Question: How far off is the free energy if all phonon frequencies are off by the same small fraction?

I have first-principles harmonic phonons for HfO2 and need its Helmholtz energy at 1000 K, to use in equilibria between the oxide and an etching gas. Suppose every frequency is wrong by the same small fraction ε. What is the error in F? I can't settle it by intuition: at high temperature each oscillator has energy kT whatever its frequency, so does the error disappear there?

Answer:

It does not disappear. To first order in ε,

ΔF = ε U_vib(T),

where U_vib is the vibrational energy including the zero-point energy. The error tends to ε E_zp at low temperature and to 3RTε per mole of atoms at high temperature. At high temperature it sits in the entropy, which is why the energy argument misses it.

Premises and signs

1. The solid is a periodic crystal of N atoms at fixed volume. Its vibrations are M = 3N − 3 independent harmonic oscillators with frequencies ω_i > 0; the three uniform translations are left out.
2. The calculated frequencies are (1 + ε)ω_i, where ω_i are the correct ones and |ε| < 1. Positive ε means calculated frequencies that are too high.
3. The static lattice energy has no error. Errors are "calculated minus correct", so ΔF = F(calculated) − F(correct).

I write k for Boltzmann's constant, β = 1/kT and x = ħω/kT.

Step 1: one oscillator

The levels are (n + 1/2)ħω with n = 0, 1, 2, … The partition function is a geometric series with ratio exp(−x) < 1:

q = Σ exp[−(n + 1/2)x] = exp(−x/2) / [1 − exp(−x)].

The Helmholtz energy f = −kT ln q is therefore

f = ħω/2 + kT ln[1 − exp(−x)].

The mean energy is u = −∂(ln q)/∂β at fixed ω:

u = ħω/2 + ħω/[exp(x) − 1].

The first term of u is the zero-point energy.

Step 2: the derivative with respect to frequency

The function q depends on β and ω through the product βω alone. For any such function, ω ∂/∂ω and β ∂/∂β give the same result. Hence

ω ∂f/∂ω = −(1/β) ω ∂(ln q)/∂ω = −(1/β) β ∂(ln q)/∂β = u.

Direct differentiation confirms it:

ω ∂f/∂ω = ħω/2 + kT · x exp(−x)/[1 − exp(−x)] = ħω/2 + ħω/[exp(x) − 1].

Step 3: sum over the modes

The common error changes each frequency by δω_i = εω_i. To first order,

ΔF = Σ (∂f_i/∂ω_i) εω_i = ε Σ u_i = ε U_vib(T).

The common fraction ε comes out of the sum, so the total U_vib is enough and no mode-by-mode information is needed.

Step 4: the two limits

Low temperature: for each mode x → ∞, so ħω/[exp(x) − 1] → 0 and u → ħω/2. The sum gives

ΔF → ε Σ ħω_i/2 = ε E_zp.

High temperature: for each mode x → 0. Expanding the exponential,

x/[exp(x) − 1] = 1 − x/2 + x²/12 + …,

so

u = kT(1 + x²/12 + …) → kT.

The linear terms cancel because the zero-point energy is included. Summing over M modes gives ΔF → MkTε. Per atom, M/N = 3 − 3/N, which tends to 3 for a large crystal. Per mole of atoms this is 3RTε.

Both limiting forms are also lower bounds on U_vib. The second term of u is positive, so u > ħω/2. With y = x/2, the energy can be written u = kT y coth y, and tanh y < y for y > 0 gives u > kT.

Step 5: where the high-temperature error sits

Let C = ∂U_vib/∂T be the heat capacity at constant volume. Since S = −∂F/∂T, the first-order errors of the entropy and the energy are

ΔS = −εC,
ΔU = ΔF + TΔS = ε(U_vib − TC).

Differentiating u gives the heat capacity of one mode, c = k(y/sinh y)², which expands as k(1 − x²/12 + …). Thus

u − Tc = kT(x²/6 + …) = (ħω)²/(6kT) + … → 0.

Your intuition is right about U: its error vanishes at high temperature. But −TΔS = εTC tends to 3RTε per mole of atoms, and this is the error left in F. Frequencies that are too high space the levels too widely, which makes the entropy too small and F too large.

Step 6: a bound on what first order leaves out

Scale the frequencies by 1 + s and let s run from 0 to ε. The first derivative of F with respect to s is

F′(s) = Σ ħω_i (1/2 + 1/{exp[(1 + s)x_i] − 1}).

Differentiating once more, with Y_i = (1 + s)x_i/2,

F″(s) = −kT Σ (Y_i/sinh Y_i)² / (1 + s)².

Because sinh Y > Y for Y > 0, each squared ratio lies between 0 and 1. Taylor's theorem with the Lagrange remainder then gives, for either sign of ε,

0 ≤ εU_vib − ΔF ≤ MkT ε² / [2(1 − |ε|)²].

Dividing by |ε|U_vib and using U_vib > MkT from Step 4, the relative error of the first-order formula is below

|ε| / [2(1 − |ε|)²].

This bound contains neither the temperature nor the frequencies. Using U_vib from the calculated frequencies instead of the correct ones changes εU_vib by ε ΔU, which is of second order in ε.

Numbers for a model gate oxide at 1000 K

I take a model dioxide with the atom count of HfO2, three atoms and hence nine modes per formula unit in a large crystal. The assumed spectrum has three modes at each of the quantum energies ħω = 20, 40 and 70 meV, and the assumed frequency error is ε = 0.03. The results belong to this model, not to HfO2 itself.

Summing u over the nine modes gives, per mole of formula units,

U_vib = 76.7 kJ/mol,
E_zp = 18.8 kJ/mol,
ΔF = εU_vib = 2.30 kJ/mol.

The parts of this error are

ΔU = 0.114 kJ/mol,
−TΔS = 2.19 kJ/mol.

The entropy part is the larger one. The high-temperature form, 9RTε per mole of formula units, gives 2.24 kJ/mol, while εE_zp gives 0.564 kJ/mol. At this temperature the zero-point estimate alone would miss most of the error.

The error ΔU shrinks toward zero as the temperature rises. The plot shows it together with −TΔS and their sum ΔF, all to first order and per mole of formula units, for the model spectrum at 20, 40 and 70 meV with ε fixed at 0.03. The sum keeps rising because the entropy part grows faster than ΔU falls.

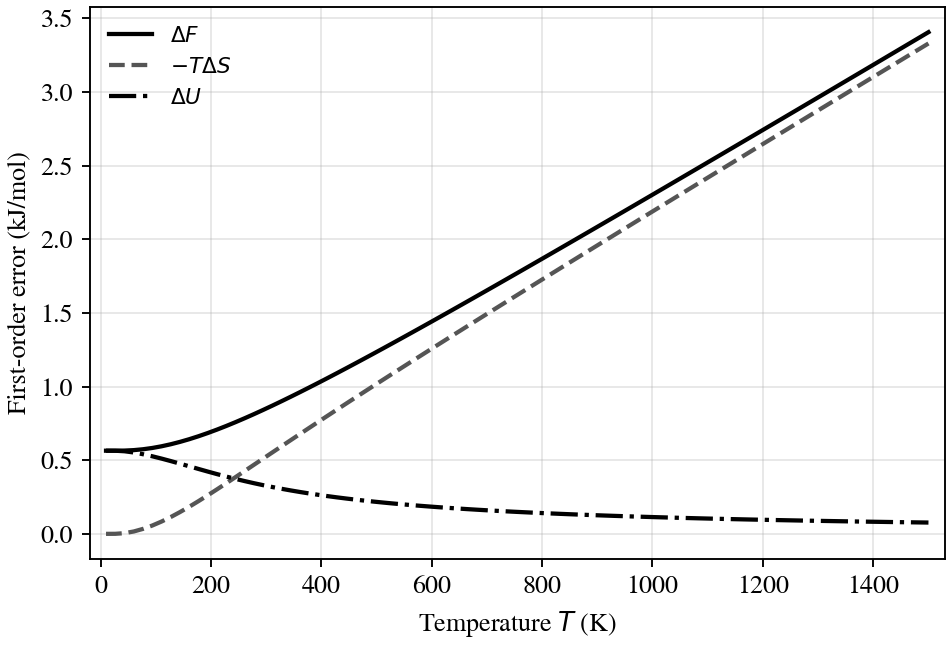

As a check, evaluating F with both sets of frequencies and subtracting gives ΔF = 2.27 kJ/mol. The first-order value differs from it by 1.4 % of εU_vib, below the bound of 1.6 % from Step 6.

What this does to your etching equilibrium

At fixed pressure p, the Gibbs energy of the solid is the minimum of F + pV over the volume V. The derivative with respect to V vanishes at a smooth minimum, so a small shift of V adds nothing at first order, and ΔG(solid) = ΔF at the original volume.

Take a reaction that consumes one formula unit of the solid, with all other Gibbs energies correct. The solid enters the reaction Gibbs energy with a minus sign, and ln K = −ΔG°(reaction)/RT. With U_vib per mole of formula units,

K(calculated)/K(correct) = exp(εU_vib/RT),

with the exponent taken to first order in ε. For the model oxide this factor is 1.32. Frequencies that are too high make the solid look less stable and its etching equilibrium constant too large. At high temperature the exponent tends to 9ε for a dioxide, so raising the temperature further does not remove the error in K.